# Early-time power law of serial reaction steps

## The claim and its premises

A defect forms in a model HfO₂ gate oxide in two steps. Hydrogen leaves its bound site, and then an oxygen vacancy captures it. Each precursor pairs one hydrogen with one vacancy, so capture, like release, is taken as a first-order step.

The general case has $m$ such steps. State 0 is the intact precursor, state $j$ is reached after $j$ steps, and state $m$ is the defect. The premises are:

- every precursor starts in state 0 at $t=0$;
- step $i$ leads from state $i-1$ to state $i$ with constant rate $k_i>0$, and no step is skipped or reversed;
- $k_i=\nu_i e^{-\beta E_i}$, with $\beta=1/(k_BT)$ and with $\nu_i$ and $E_i$ independent of temperature.

Let $P(t)$ be the probability that the defect exists at time $t$, and let $K=k_1+\dots+k_m$. The claim is

$$P(t)\simeq A\,t^m,\qquad A=\frac{k_1k_2\cdots k_m}{m!},\qquad \frac{Kt}{m+1}\ll 1 .$$

The activation energy of the amplitude is defined as $-d\ln A/d\beta$, and that of a time $t_p$ as $+d\ln t_p/d\beta$. The claim gives $\sum_i E_i$ for the amplitude. For the early time to a fixed probability $p$ it gives the mean, $\frac1m\sum_i E_i$.

> **Predict.** For release followed by capture, what power of time does $P$ follow at first?

Here $m=2$, so the claim is $P\simeq k_1k_2t^2/2$. Both derivations below treat general $m$.

## Derivation 1: powers of the rate matrix

Let $p_j(t)$ be the probability of state $j$, collected in a column vector. The rate equations are $\dot{\mathbf p}=M\mathbf p$, with nonzero elements

$$M_{j+1,j}=k_{j+1},\qquad M_{j,j}=-k_{j+1}\qquad (j=0,\dots,m-1).$$

The last diagonal element is zero because nothing leaves the defect state. Since $\mathbf p(0)$ has a single entry 1 in state 0,

$$P(t)=\left(e^{Mt}\right)_{m,0}=\sum_{n=0}^{\infty}\frac{t^n}{n!}\,(M^n)_{m,0}.$$

> **Predict.** Which is the first power $n$ with a nonzero element $(M^n)_{m,0}$?

Written out, $(M^n)_{m,0}$ is a sum over chains of $n$ matrix elements leading from state 0 to state $m$. Each element either keeps the state or raises it by one. Fewer than $m$ elements cannot reach state $m$, so all terms with $n<m$ vanish. For $n=m$ every element must raise the state, which leaves one chain:

$$(M^m)_{m,0}=k_1k_2\cdots k_m .$$

> **Predict.** What sign does the next term have?

For $n=m+1$ the chain contains $m$ raising elements and one diagonal element. The diagonal element can be any of $-k_1,\dots,-k_m$, or the zero of the last state. Hence

$$(M^{m+1})_{m,0}=-K\,k_1k_2\cdots k_m .$$

Because $t^{m+1}/(m+1)!=(t^m/m!)\,t/(m+1)$, the series begins

$$P(t)=A\,t^m\left[1-\frac{Kt}{m+1}+O(t^2)\right].$$

This proves the power law. For the energies, insert the Arrhenius rates:

$$\ln A=\sum_i\ln\nu_i-\ln m!-\beta\sum_iE_i .$$

Its negative derivative with respect to $\beta$ is $\sum_iE_i$. Setting $At_p^m=p$ gives the early time

$$t_p=\left(\frac{m!\,p}{k_1k_2\cdots k_m}\right)^{1/m},\qquad \ln t_p=\frac{\ln p-\ln A}{m}.$$

> **Predict.** What does the factor $1/m$ do to the activation energy?

At fixed $p$ it divides the sum by the number of steps:

$$\frac{d\ln t_p}{d\beta}=\frac1m\sum_iE_i .$$

## Derivation 2: volume of waiting times

This route starts from the duration of each step. Let $\tau_i$ be the waiting time in state $i-1$. The waiting times are independent, with densities $k_ie^{-k_i\tau_i}$. The defect exists at time $t$ if $\tau_1+\dots+\tau_m\le t$. With $S_t$ the region of non-negative waiting times that satisfy this condition,

$$P(t)=k_1\cdots k_m\int_{S_t}e^{-\sum_ik_i\tau_i}\,d\tau_1\cdots d\tau_m .$$

> **Predict.** What remains of the integral if the exponential is replaced by 1?

The volume $V_m(t)$ of $S_t$ remains. It starts from $V_1(t)=t$. Slicing at a fixed value of one waiting time gives

$$V_m(t)=\int_0^tV_{m-1}(t-\tau)\,d\tau=\int_0^t\frac{(t-\tau)^{m-1}}{(m-1)!}\,d\tau=\frac{t^m}{m!},$$

where the middle form uses the result for $m-1$, so induction proves it for every $m$. The exponential is at most 1, hence $P(t)\le At^m$.

For a lower bound, use $e^{-x}\ge1-x$. The same slicing gives

$$\int_{S_t}\tau_i\,d\tau_1\cdots d\tau_m=\int_0^t\tau\,\frac{(t-\tau)^{m-1}}{(m-1)!}\,d\tau=\frac{t^{m+1}}{(m+1)!}.$$

Multiplying by $k_i$ and summing over $i$ yields

$$A\,t^m\left(1-\frac{Kt}{m+1}\right)\le P(t)\le A\,t^m .$$

The two bounds merge in relative terms as $Kt\to0$, which proves the power law again.

For the energies, compare two temperatures with inverse values $\beta_a$ and $\beta_b$. At equal early times the volume is the same, and the probabilities differ through the product of rates:

$$\frac{P_b}{P_a}\simeq\prod_i\frac{k_i(\beta_b)}{k_i(\beta_a)}=e^{-(\beta_b-\beta_a)\sum_iE_i}.$$

The amplitude therefore carries the sum of the step energies.

> **Predict.** By what factor must the time change to restore the original probability?

The volume must compensate for the change in the product of rates. Since the volume scales as $t^m$,

$$\frac{t_b}{t_a}=\left[\prod_i\frac{k_i(\beta_a)}{k_i(\beta_b)}\right]^{1/m}=e^{(\beta_b-\beta_a)\frac1m\sum_iE_i}.$$

The early time to fixed probability carries the mean.

## Numbers for release and capture

The model has an assumed release barrier of 1.4 eV, an assumed capture barrier of 1.3 eV and an assumed prefactor of 10¹³ s⁻¹ for both steps. The target probability is 10⁻⁴. The results belong to this model.

For $m=2$ and $k_1\ne k_2$, integrating over the release time $s$ gives the full probability:

$$P(t)=\int_0^tk_1e^{-k_1s}\left[1-e^{-k_2(t-s)}\right]ds=1-\frac{k_2e^{-k_1t}-k_1e^{-k_2t}}{k_2-k_1}.$$

The table compares the early time $t_p=\sqrt{2p/(k_1k_2)}$ with the time at which this full expression equals $p$.

| Quantity | 400 K | 420 K |
|---|---:|---:|
| release rate $k_1$ (s⁻¹) | 2.29 × 10⁻⁵ | 1.59 × 10⁻⁴ |
| capture rate $k_2$ (s⁻¹) | 4.18 × 10⁻⁴ | 0.00252 |
| early time $t_p$ (s) | 144 | 22.4 |
| time from full $P$ (s) | 146 | 22.6 |
| $Kt_p/3$ (percent) | 2.12 | 1.99 |

> **Predict.** Does the early formula give a time that is too short or too long?

The upper bound says that $P(t_p)\le p$. The full probability rises with time, so it reaches $p$ no earlier than $t_p$. The early formula errs towards short times, as both columns show.

The upper bound $P(t)\le At^m$ is plotted for $m=2$ together with the full probability at 400 K, with barriers of 1.4 eV for release and 1.3 eV for capture and a prefactor of 10¹³ s⁻¹ for both steps. The two curves nearly coincide where they cross the target probability. By the time $Kt/3$ reaches 1, the full probability has fallen clearly below the power law.

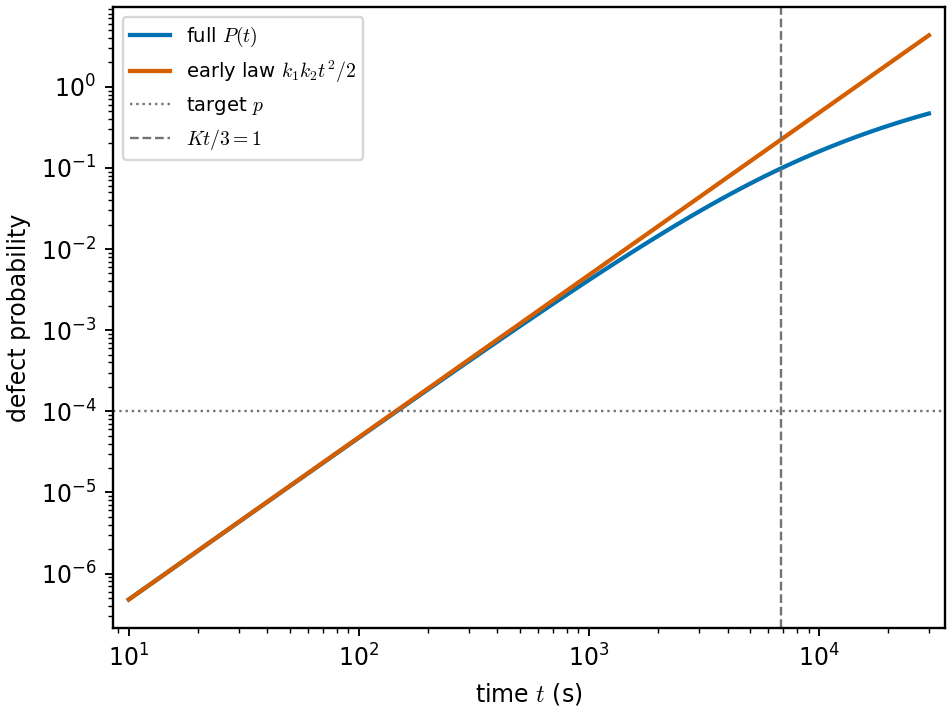

The two full times give an apparent activation energy $\ln(t_a/t_b)/(\beta_a-\beta_b)$ of 1.350 eV, against a mean barrier of 1.350 eV. The full probabilities at a fixed time of 10 s give 2.695 eV, against a barrier sum of 2.700 eV.

## What each route assumes

**The matrix route** assumes that the next transition depends on the present state alone, with constant rates. Its leading term does not require irreversibility if $P$ means the occupation of state $m$. Suppose reverse steps between neighbouring states are added. A chain of $m$ elements from state 0 to state $m$ still has to move forward every time, so $(M^m)_{m,0}$ is unchanged.

**The waiting-time route** assumes that each step occurs once and that the waiting times are independent. Its leading term does not require exponential densities. Suppose each density $f_i$ is continuous down to zero time, with $f_i(0)=k_i>0$. Every waiting time in $S_t$ is at most $t$, so the product of densities tends to $k_1\cdots k_m$ throughout $S_t$ as $t\to0$. The leading term is again $k_1\cdots k_mt^m/m!$. The two-sided bound does use the exponential densities.

**Both routes** assume that all precursors start in state 0 and that no step is skipped. Both obtain the energies from Arrhenius rates with temperature-independent prefactors and barriers. By the two-sided bound, the full probability at the early time satisfies $P(t_p)\simeq p$ if $Kt_p/(m+1)\ll1$ at the temperature considered.